\section*{Voronkov's critical ratio $v/G$}

A crystal pulled from the melt takes in vacancies and self-interstitials at its growth interface. The two species annihilate in pairs as the crystal cools, and the one supplied in excess survives. Under the premises listed below, the surviving species and its concentration depend on the pull rate $v$ and on the axial temperature gradient $G$ at the interface through their ratio $\xi=v/G$. One value of this ratio, the critical ratio, separates interstitial-rich growth from vacancy-rich growth.

\subsection*{Premises and conventions}

The subscripts $I$ and $V$ denote self-interstitials and vacancies. Concentrations are numbers per unit volume, $k$ is Boltzmann's constant, $T_m$ is the melting temperature, and a prime denotes $d/dz$.

\begin{enumerate}
\item[P1.] \emph{Geometry.} The interface is the plane $z=0$ and is at rest. The crystal fills $z>0$ and moves in the direction of increasing $z$ at the constant speed $v>0$. No quantity depends on time or on the transverse coordinates. A flux is positive when it points from the interface into the crystal.

\item[P2.] \emph{Transport.} The defects are carried along by the lattice and diffuse according to Fick's law, with constant diffusivities $D_I$ and $D_V$ equal to their values at $T_m$. There is no drift in the temperature gradient. Inside the crystal there are no sinks or sources other than the recombination and generation of pairs.

\item[P3.] \emph{Equilibrium concentrations.} With constant positive formation energies $E_I$ and $E_V$,
\begin{equation}\label{eq:arrhenius}
C_{Xe}(T)=C_{Xm}\exp\left[-\frac{E_X}{k}\left(\frac1T-\frac1{T_m}\right)\right],\qquad X=I,V,
\end{equation}
where $C_{Xm}=C_{Xe}(T_m)$.

\item[P4.] \emph{Fast recombination.} The net rate of pair annihilation per unit volume is $R=k_r(C_IC_V-C_{Ie}C_{Ve})$. The limit $k_r\to\infty$ is taken at finite $R$, so that at every point
\begin{equation}\label{eq:massaction}
C_IC_V=C_{Ie}(T)\,C_{Ve}(T).
\end{equation}

\item[P5.] \emph{Boundary conditions.} Each species is in equilibrium at the interface, $C_I(0)=C_{Im}$ and $C_V(0)=C_{Vm}$. Both concentrations remain bounded as $z\to\infty$.

\item[P6.] \emph{Temperature.} The reciprocal temperature is linear in $z$:
\begin{equation}\label{eq:temp}
\frac1{T(z)}=\frac1{T_m}+\frac{Gz}{T_m^2},\qquad G>0 .
\end{equation}
Differentiation gives $-T'=GT^2/T_m^2$, so $G$ is the magnitude of the gradient at the interface.

\item[P7.] \emph{Ordering.} At $T_m$ the vacancies have the larger concentration and the interstitials the larger product of diffusivity and concentration:
\begin{equation}\label{eq:order}
C_{Vm}>C_{Im},\qquad D_IC_{Im}>D_VC_{Vm}.
\end{equation}
Together these inequalities imply $D_I>D_V$.
\end{enumerate}

The mean formation energy $E$, a length $\ell$ and a mean diffusivity $\bar D$ are defined by
\begin{equation}\label{eq:defs}
E=\frac{E_I+E_V}{2},\qquad
\ell=\frac{kT_m^2}{EG},\qquad
\bar D=\frac{D_IC_{Im}+D_VC_{Vm}}{C_{Im}+C_{Vm}} .
\end{equation}
The net defect flux $J$ is the interstitial flux minus the vacancy flux, and the net excess is $\Delta=C_I-C_V$. Positive values of either refer to interstitials.

\subsection*{Statement}

Under P1--P7 the following results hold.

\textbf{(a) Steady state.} There is a unique steady state. Its net flux $J$ is independent of $z$, and far from the interface the net excess tends to $\Delta_\infty=J/v$. For $J>0$ interstitials survive at the concentration $J/v$ and the vacancy concentration tends to zero. For $J<0$ vacancies survive at the concentration $-J/v$ and the interstitial concentration tends to zero.

\textbf{(b) Critical ratio.} The net flux vanishes if and only if $v/G$ equals
\begin{equation}\label{eq:crit}
\boxed{\;\xi_{\mathrm{cr}}=\left(\frac vG\right)_{\mathrm{cr}}
=\frac{E}{kT_m^2}\,\frac{D_IC_{Im}-D_VC_{Vm}}{C_{Vm}-C_{Im}}\;}
\end{equation}
At this ratio both concentrations decay to zero in proportion to $e^{-z/\ell}$.

\textbf{(c) Surviving species.} At any ratio $\xi=v/G$,
\begin{equation}\label{eq:excess}
\Delta_\infty=\theta\,(C_{Vm}-C_{Im})\left(\frac{\xi_{\mathrm{cr}}}{\xi}-1\right),\qquad 0<\theta<1,
\end{equation}
where the factor $\theta$ depends on $v$ and $G$ through $\xi$. The crystal is therefore interstitial-rich for $\xi<\xi_{\mathrm{cr}}$ and vacancy-rich for $\xi>\xi_{\mathrm{cr}}$.

\textbf{(d) Size of the excess.} With $\Theta(D)=v\ell/(v\ell+D)$,
\begin{equation}\label{eq:bounds}
\begin{aligned}
\Theta(D_I)&\le\theta\le\Theta(\bar D) &&\text{for }\xi<\xi_{\mathrm{cr}},\\
\Theta(\bar D)&\le\theta\le\Theta(D_V) &&\text{for }\xi>\xi_{\mathrm{cr}}.
\end{aligned}
\end{equation}
The excess passes through zero with the slope
\begin{equation}\label{eq:slope}
\left.\frac{d\Delta_\infty}{d\xi}\right|_{\xi_{\mathrm{cr}}}
=-\theta_{\mathrm{cr}}\frac{C_{Vm}-C_{Im}}{\xi_{\mathrm{cr}}},
\qquad
\theta_{\mathrm{cr}}=\frac{(D_IC_{Im}-D_VC_{Vm})(C_{Im}+C_{Vm})}{2C_{Im}C_{Vm}(D_I-D_V)} .
\end{equation}

\subsection*{Proof}

\paragraph{Step 1. The net flux is conserved.}
By P1 and P2 the fluxes through a plane at rest are
\begin{equation}\label{eq:fluxes}
J_I=vC_I-D_IC_I',\qquad J_V=vC_V-D_VC_V' .
\end{equation}
Each recombination event removes one defect of each kind, so the steady balances are $J_I'=-R$ and $J_V'=-R$. Their difference shows that $J=J_I-J_V$ is independent of $z$. Introduce
\begin{equation}\label{eq:Y}
Y=D_IC_I-D_VC_V,\qquad Y_m=D_IC_{Im}-D_VC_{Vm}>0 .
\end{equation}
Since the diffusivities are constant, the diffusive part of $J$ is $-Y'$. Hence
\begin{equation}\label{eq:ode}
Y'=v\Delta-J,\qquad Y(0)=Y_m .
\end{equation}
In the limit P4 the rate law is replaced by the constraint \eqref{eq:massaction}, and the remaining balance $J_I'=-R$ serves to determine $R$. The problem thus consists of \eqref{eq:ode}, \eqref{eq:massaction} and the condition of boundedness. The constant $J$ is one of its unknowns.

\paragraph{Step 2. The product of the concentrations.}
Multiplying the two expressions \eqref{eq:arrhenius} adds the formation energies, and $E_I+E_V=2E$. The constraint \eqref{eq:massaction} becomes
\begin{equation}\label{eq:product}
C_IC_V=P(z)=C_{Im}C_{Vm}\,\varphi(z)^2,\qquad
\varphi=\exp\left[-\frac Ek\left(\frac1T-\frac1{T_m}\right)\right].
\end{equation}
The two formation energies therefore enter the problem through their mean. Inserting the temperature law \eqref{eq:temp} gives
\begin{equation}\label{eq:phi}
\varphi(z)=\exp\left(-\frac{EGz}{kT_m^2}\right)=e^{-z/\ell}.
\end{equation}

\paragraph{Step 3. Reduction to one unknown function.}
The positive numbers $D_IC_I$ and $D_VC_V$ have the difference $Y$ and the product $D_ID_VP$. Their sum is therefore $S=\sqrt{Y^2+4D_ID_VP}$, and
\begin{equation}\label{eq:invert}
C_I=\frac{S+Y}{2D_I},\qquad C_V=\frac{S-Y}{2D_V}.
\end{equation}
So $\Delta$ is a known function of $Y$ and $z$, and \eqref{eq:ode} is a first-order equation for $Y$. Because $P$ is bounded, the concentrations are bounded if and only if $Y$ is.

Consider two states, labelled 1 and 2, with the same product $P$. From $C_V=P/C_I$ it follows that $C_{V1}-C_{V2}=-(C_{V2}/C_{I1})(C_{I1}-C_{I2})$, and thus
\begin{equation}\label{eq:differences}
\begin{aligned}
\Delta_1-\Delta_2&=(C_{I1}-C_{I2})\left(1+\frac{C_{V2}}{C_{I1}}\right),\\
Y_1-Y_2&=(C_{I1}-C_{I2})\left(D_I+D_V\frac{C_{V2}}{C_{I1}}\right).
\end{aligned}
\end{equation}
The differences of $C_I$, of $\Delta$ and of $Y$ all have the same sign, and
\begin{equation}\label{eq:secant}
\Delta_1-\Delta_2=\frac{Y_1-Y_2}{D_{12}},\qquad
D_{12}=\frac{D_IC_{I1}+D_VC_{V2}}{C_{I1}+C_{V2}} .
\end{equation}
As a weighted mean of the two diffusivities, $D_{12}$ lies between $D_V$ and $D_I$. The right side of \eqref{eq:ode} therefore satisfies a Lipschitz condition in $Y$ with the constant $v/D_V$, and it is continuous in $z$. By the Picard--Lindel\"of theorem, each trial value of $J$ gives a unique solution for all $z\ge0$, and this solution depends continuously on $J$ and $v$.

\paragraph{Step 4. Boundedness selects one value of $J$.}
For $P=0$ one has $S=|Y|$, and \eqref{eq:invert} gives $\Delta=h(Y)$, where $h(Y)=Y/D_I$ for $Y\ge0$ and $h(Y)=Y/D_V$ for $Y<0$. For $P>0$ the same equations give
\begin{equation}\label{eq:remainder}
\Delta=h(Y)+r,\qquad r=-\frac12\left(\frac1{D_V}-\frac1{D_I}\right)(S-|Y|).
\end{equation}
Since $0\le S-|Y|\le2\sqrt{D_ID_VP}$, the remainder obeys
\begin{equation}\label{eq:K}
|r|\le K\varphi(z),\qquad K=(D_I-D_V)\sqrt{\frac{C_{Im}C_{Vm}}{D_ID_V}} .
\end{equation}
Let $Y^*$ be the solution of $h(Y^*)=J/v$, that is, $Y^*=D_IJ/v$ for $J\ge0$ and $Y^*=D_VJ/v$ for $J<0$. For $q=Y-Y^*$, equation \eqref{eq:ode} reads
\begin{equation}\label{eq:q}
q'=v\,[h(Y)-h(Y^*)]+vr .
\end{equation}

Both slopes of $h$ are at least $1/D_I$, and $\varphi$ decreases. Suppose that $q>D_IK\varphi$ at some point $z_1$. Then for $z\ge z_1$, as long as $q$ is positive,
\begin{equation}\label{eq:escape}
q'\ge\frac{v}{D_I}\,[\,q-D_IK\varphi(z_1)\,].
\end{equation}
The bracket starts positive and grows at least as fast as $\exp[v(z-z_1)/D_I]$, so $Y\to+\infty$. The same argument with reversed signs shows that $Y\to-\infty$ if $q<-D_IK\varphi$ at some point. A solution is consequently bounded if and only if
\begin{equation}\label{eq:funnel}
|Y(z)-Y^*|\le D_IK\varphi(z)\qquad\text{for all }z\ge0 .
\end{equation}

Now sort the trial values of $J$. Those for which $q>D_IK\varphi$ somewhere form an open set, because $q$ depends continuously on $J$. This set contains all sufficiently negative $J$, since $q(0)=Y_m-Y^*$ increases without limit as $J\to-\infty$. Likewise, the values for which $q<-D_IK\varphi$ somewhere form an open set that contains all sufficiently positive $J$. The two sets are disjoint, because $Y$ cannot tend to both $+\infty$ and $-\infty$. The real line is not the union of two disjoint, nonempty open sets. At least one $J$ therefore belongs to neither, and its solution satisfies \eqref{eq:funnel}.

To prove uniqueness, take solutions $Y_1$ and $Y_2$ belonging to $J_1<J_2$. By \eqref{eq:ode} and \eqref{eq:secant},
\begin{equation}\label{eq:unique}
(Y_1-Y_2)'=\frac{v}{D_{12}}(Y_1-Y_2)+(J_2-J_1).
\end{equation}
The difference starts from zero with positive slope and cannot return to zero, where its slope would again be positive. It then satisfies $Y_1-Y_2\ge(J_2-J_1)z$, so the two solutions cannot both be bounded.

For the bounded solution, \eqref{eq:funnel} and $\varphi\to0$ give $Y\to Y^*$, while $P\to0$. Equation \eqref{eq:invert} then yields
\begin{equation}\label{eq:far}
C_I\to\frac{\max(J,0)}{v},\qquad C_V\to\frac{\max(-J,0)}{v},\qquad \Delta\to\frac Jv .
\end{equation}
This proves (a).

\paragraph{Step 5. The profile with zero net flux.}
Consider the reference profile in which the two species keep the ratio they have at the interface:
\begin{equation}\label{eq:reference}
C_{I0}=C_{Im}\,e^{-z/\ell},\qquad C_{V0}=C_{Vm}\,e^{-z/\ell}.
\end{equation}
It satisfies the constraint \eqref{eq:product} and the boundary conditions P5. By \eqref{eq:fluxes} it carries the fluxes
\begin{equation}\label{eq:reffluxes}
J_{I0}=\left(v+\frac{D_I}{\ell}\right)C_{Im}\,e^{-z/\ell},\qquad
J_{V0}=\left(v+\frac{D_V}{\ell}\right)C_{Vm}\,e^{-z/\ell}.
\end{equation}
With $\Delta_0$ and $Y_0$ formed from \eqref{eq:reference}, their difference is
\begin{equation}\label{eq:F}
v\Delta_0-Y_0'=F\varphi(z),\qquad
F=\frac{D_IC_{Im}-D_VC_{Vm}}{\ell}-v\,(C_{Vm}-C_{Im}).
\end{equation}
The first term of $F$ is diffusive. It is proportional to $G$ through $1/\ell$, and by P7 it favours interstitials. The second term is convective, is proportional to $v$, and favours vacancies.

The reference profile solves the problem if its net flux is independent of $z$. Since $\varphi$ varies, this requires $F=0$, and the net flux is then zero. The condition $F=0$ reads
\begin{equation}\label{eq:vl}
v\ell=\frac{D_IC_{Im}-D_VC_{Vm}}{C_{Vm}-C_{Im}} .
\end{equation}
Substituting $v\ell=(kT_m^2/E)(v/G)$ from \eqref{eq:defs} gives \eqref{eq:crit}, and P7 makes this ratio positive. By the uniqueness shown in Step 4, the profile \eqref{eq:reference} is the steady state at $\xi=\xi_{\mathrm{cr}}$. This proves that the critical ratio is sufficient for $J=0$. For any ratio, the definition of $F$ can be written as
\begin{equation}\label{eq:Fv}
\frac Fv=(C_{Vm}-C_{Im})\left(\frac{\xi_{\mathrm{cr}}}{\xi}-1\right).
\end{equation}

\paragraph{Step 6. The net flux at any ratio.}
Let $Y$ be the bounded solution at an arbitrary $\xi$, and let $\delta=Y-Y_0$ be its deviation from the reference profile. The two profiles have the same product $P$, so \eqref{eq:secant} applies:
\begin{equation}\label{eq:Dstar}
\Delta-\Delta_0=\frac{\delta}{D_*},\qquad
D_*(z)=\frac{D_IC_I+D_VC_{V0}}{C_I+C_{V0}} .
\end{equation}
Subtracting $Y_0'=v\Delta_0-F\varphi$ from \eqref{eq:ode} gives
\begin{equation}\label{eq:delta}
\delta'=\frac{v}{D_*}\,\delta+F\varphi-J,\qquad\delta(0)=0 .
\end{equation}
Introduce the integrating factor
\begin{equation}\label{eq:W}
W(z)=\exp\left[-v\int_0^z\frac{ds}{D_*(s)}\right].
\end{equation}
It depends on the solution through $D_*$, but $D_V<D_*<D_I$ ensures that $0<W\le e^{-vz/D_I}$. Equation \eqref{eq:delta} becomes $(W\delta)'=W(F\varphi-J)$, and integration from the interface gives
\begin{equation}\label{eq:Wdelta}
W(z)\,\delta(z)=\int_0^zW\,(F\varphi-J)\,ds .
\end{equation}
As $z\to\infty$ the left side vanishes, because $\delta$ is bounded and $W\to0$. Therefore
\begin{equation}\label{eq:theta}
J=\theta F,\qquad
\theta=\frac{\int_0^\infty W\varphi\,dz}{\int_0^\infty W\,dz}.
\end{equation}
The factor $\theta$ is an average of $\varphi$ with a positive weight. Since $0<\varphi<1$ for $z>0$, it satisfies $0<\theta<1$. Thus $J$ has the sign of $F$, and $J=0$ requires $F=0$, which completes the proof of (b). Dividing \eqref{eq:theta} by $v$ and using \eqref{eq:Fv} gives \eqref{eq:excess}.

In the scaled coordinate $x=z/\ell$, the problem takes the form
\begin{equation}\label{eq:scaled}
\frac{dY}{dx}=v\ell\,(\Delta-\Delta_\infty),\qquad
P=C_{Im}C_{Vm}\,e^{-2x},\qquad Y(0)=Y_m .
\end{equation}
Here $v$ and $G$ appear in the single combination $v\ell=kT_m^2\xi/E$. By uniqueness, $\Delta_\infty$ and the profiles in $x$ are determined by $\xi$. The same is then true of $D_*$, $W$ and $\theta$. This proves (c).

\paragraph{Step 7. Bounds on $\theta$ and the slope at the critical ratio.}
With $J=\theta F$, equation \eqref{eq:Wdelta} becomes
\begin{equation}\label{eq:sign}
W(z)\,\delta(z)=F\int_0^zW\,(\varphi-\theta)\,ds .
\end{equation}
The integrand is positive at first and changes sign once, and its integral over the whole half-line is zero. The integral is therefore positive for every finite $z>0$, and $\delta$ has the sign of $F$. By \eqref{eq:differences}, so has $C_I-C_{I0}$. The mean $D_*$ increases with $C_I$ and equals $\bar D$ when $C_I=C_{I0}$. Hence $\bar D\le D_*\le D_I$ for $\xi<\xi_{\mathrm{cr}}$, and $D_V\le D_*\le\bar D$ for $\xi>\xi_{\mathrm{cr}}$.

For a constant $D>0$, let $\langle\cdot\rangle$ denote the average over $z\ge0$ with the normalised weight $(v/D)e^{-vz/D}$. Then
\begin{equation}\label{eq:Theta}
\langle\varphi\rangle=\frac vD\int_0^\infty e^{-vz/D-z/\ell}\,dz=\frac{v\ell}{v\ell+D}=\Theta(D).
\end{equation}
Write $W=f(z)\,e^{-vz/D}$, so that $\theta=\langle f\varphi\rangle/\langle f\rangle$ and $f'/f=v/D-v/D_*$. Chebyshev's integral inequality states that $\langle f\varphi\rangle\ge\langle f\rangle\langle\varphi\rangle$ when the two functions are monotonic in the same sense and the averages exist. The inequality is reversed when they are monotonic in opposite senses.

If $D_*\le D$ at every point, then $f$ is nonincreasing, like $\varphi$, and $\theta\ge\Theta(D)$. If $D_*\ge D$ at every point, then $f$ is nondecreasing and $\theta\le\Theta(D)$. Applying these two statements to the two ranges of $D_*$ gives \eqref{eq:bounds}.

Finally, let $v$ approach $\xi_{\mathrm{cr}}G$ at fixed $G$. Then $F\to0$, and $J\to0$ because $|J|\le|F|$. By continuous dependence, $Y\to Y_0$ and $D_*\to\bar D$ at each $z$. The bound $W\le e^{-vz/D_I}$ allows the limit to be taken under the integrals in \eqref{eq:theta}, by dominated convergence. Thus $\theta$ tends to $\Theta(\bar D)$, evaluated with the value \eqref{eq:vl} of $v\ell$. For that value,
\begin{equation}\label{eq:sum}
v\ell+\bar D=\frac{2C_{Im}C_{Vm}(D_I-D_V)}{(C_{Vm}-C_{Im})(C_{Vm}+C_{Im})} .
\end{equation}
Dividing \eqref{eq:vl} by \eqref{eq:sum} gives the expression for $\theta_{\mathrm{cr}}$ in \eqref{eq:slope}. Dividing \eqref{eq:excess} by $\xi-\xi_{\mathrm{cr}}$ and taking the limit gives the slope. This proves (d).

\subsection*{Consequences}

\paragraph{Fast pulling.}
As $\xi\to\infty$, both bounds in the second line of \eqref{eq:bounds} tend to 1. Equation \eqref{eq:excess} then gives $\Delta_\infty\to-(C_{Vm}-C_{Im})$: the crystal retains the vacancy excess present at the interface.

\paragraph{Sensitivity to the equilibrium concentrations.}
Multiplying $C_{Im}$ and $C_{Vm}$ by a common factor leaves \eqref{eq:crit} unchanged. Logarithmic differentiation at fixed $E$, $T_m$ and diffusivities gives
\begin{equation}\label{eq:sens}
\frac{\partial\ln\xi_{\mathrm{cr}}}{\partial\ln C_{Vm}}
=-\frac{\partial\ln\xi_{\mathrm{cr}}}{\partial\ln C_{Im}}
=-\frac{D_VC_{Vm}}{Y_m}-\frac{C_{Vm}}{C_{Vm}-C_{Im}} .
\end{equation}
By P7 the right side is less than $-1$. A small relative increase of $C_{Vm}$ therefore lowers the critical ratio by a larger relative amount.

\paragraph{Other temperature profiles.}
Replace P6 by any continuously differentiable $T(z)$ that decreases from $T_m$ towards zero, with local gradient $g(z)=-T'(z)$. Define $\varphi$ by \eqref{eq:product}. Steps 3 and 4 remain valid, since they require of $\varphi$ that it decrease from 1 to 0. Take $C_{Im}\varphi$ and $C_{Vm}\varphi$ as the reference profile. The term $F\varphi$ in \eqref{eq:delta} is then replaced by $-Y_m\varphi'-v(C_{Vm}-C_{Im})\varphi$, where $-\varphi'=Eg\varphi/(kT^2)$. The integration of Step 6 shows that $J=0$ if and only if
\begin{equation}\label{eq:general}
v=\frac Ek\,\frac{D_IC_{Im}-D_VC_{Vm}}{C_{Vm}-C_{Im}}\;
\frac{\int_0^\infty W\varphi\,(g/T^2)\,dz}{\int_0^\infty W\varphi\,dz}.
\end{equation}
The factor $G/T_m^2$ is thus replaced by a weighted average of $g/T^2$ over the crystal. Under P6, $g/T^2$ has the constant value $G/T_m^2$, the weight drops out, and \eqref{eq:general} reduces to \eqref{eq:crit}.

\subsection*{Numerical illustration}

Consider Czochralski growth of a silicon crystal of diameter $200$~mm, with $G=2.5$~K/mm over the whole interface. By P1 the diameter does not enter the formulas. The crystal is represented by a model with the assumed round parameters in the table below, and all the results that follow belong to this model.

\begin{center}
\begin{tabular}{ll}
\hline
Assumed parameter & Value\\
\hline
Melting temperature $T_m$ & $1700$ K\\
Formation energy $E_I$ & $4.2$ eV\\
Formation energy $E_V$ & $3.8$ eV\\
Concentration $C_{Im}$ & $5 \times 10^{14}$ cm$^{-3}$\\
Concentration $C_{Vm}$ & $6.5 \times 10^{14}$ cm$^{-3}$\\
Diffusivity $D_I$ & $5 \times 10^{-4}$ cm$^2$/s\\
Diffusivity $D_V$ & $5 \times 10^{-5}$ cm$^2$/s\\
\hline
\end{tabular}
\end{center}

The mean formation energy is $E=4.0$~eV, so that $E/(kT_m^2)=0.0161$~K$^{-1}$ and $\ell=24.9$~mm. The two differences in \eqref{eq:crit} are
\begin{equation}
\begin{aligned}
D_IC_{Im}-D_VC_{Vm}&=2.175 \times 10^{11}\ \mathrm{cm^{-1}\,s^{-1}},\\
C_{Vm}-C_{Im}&=1.5 \times 10^{14}\ \mathrm{cm^{-3}} .
\end{aligned}
\end{equation}
Both are positive, as P7 requires. The critical ratio and the corresponding pull rate are
\begin{equation}
\begin{aligned}
\left(\frac vG\right)_{\mathrm{cr}}&=2.33 \times 10^{-5}\ \mathrm{cm^2\,K^{-1}\,s^{-1}}
=0.140\ \mathrm{mm^2\,K^{-1}\,min^{-1}},\\
v_{\mathrm{cr}}&=0.349\ \mathrm{mm/min}.
\end{aligned}
\end{equation}
At this pull rate both concentrations fall to $1/100$ of their interface values at $z=\ell\ln100=115$~mm, where $T=1455$~K. The logarithmic derivative \eqref{eq:sens} with respect to $C_{Vm}$ is $-4.48$.

The mean diffusivity is $\bar D=2.46 \times 10^{-4}$~cm$^2$/s, and $\theta_{\mathrm{cr}}=0.855$. By \eqref{eq:slope}, a pull rate $1$\,\% above $v_{\mathrm{cr}}$ leaves, to first order in the deviation, $1.28 \times 10^{12}$ vacancies per cm$^3$. For two pull rates on opposite sides of $v_{\mathrm{cr}}$, equations \eqref{eq:excess} and \eqref{eq:bounds} give the following.

\begin{center}
\begin{tabular}{lll}
\hline
Pull rate (mm/min) & $0.30$ & $0.42$\\
\hline
$v/G$ (mm$^2$\,K$^{-1}$\,min$^{-1}$) & $0.120$ & $0.168$\\
Surviving species & interstitials & vacancies\\
Lower bound on $\theta$ & $0.714$ & $0.876$\\
Upper bound on $\theta$ & $0.835$ & $0.972$\\
Lower bound on $|\Delta_\infty|$ (cm$^{-3}$) & $1.76 \times 10^{13}$ & $2.21 \times 10^{13}$\\
Upper bound on $|\Delta_\infty|$ (cm$^{-3}$) & $2.06 \times 10^{13}$ & $2.45 \times 10^{13}$\\
\hline
\end{tabular}
\end{center}

At $G=2.5$~K/mm the model crystal grows interstitial-rich below $0.349$~mm/min and vacancy-rich above that rate.

The net excess $\Delta_\infty$ of the model crystal lies between the two curves in the figure, which follow from \eqref{eq:excess} and \eqref{eq:bounds} and are plotted against $\xi/\xi_{\mathrm{cr}}$ with the assumed parameters held fixed. The upper curve uses $\Theta(\bar D)$ throughout, while the lower one uses $\Theta(D_I)$ below the critical ratio and $\Theta(D_V)$ above it. Both pass from interstitial excess to vacancy excess at $\xi=\xi_{\mathrm{cr}}$, and for fast pulling both approach $-(C_{Vm}-C_{Im})=-1.5 \times 10^{14}$~cm$^{-3}$.

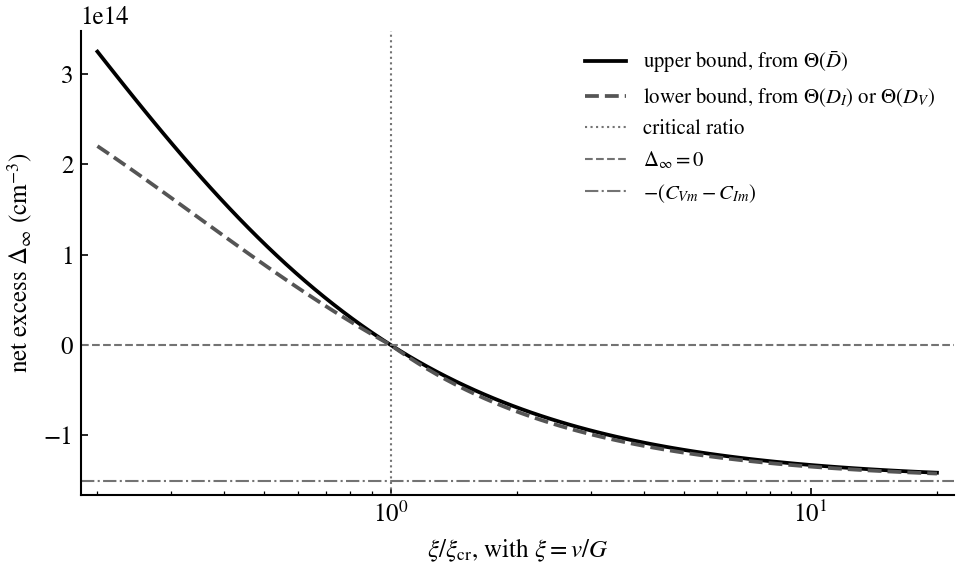

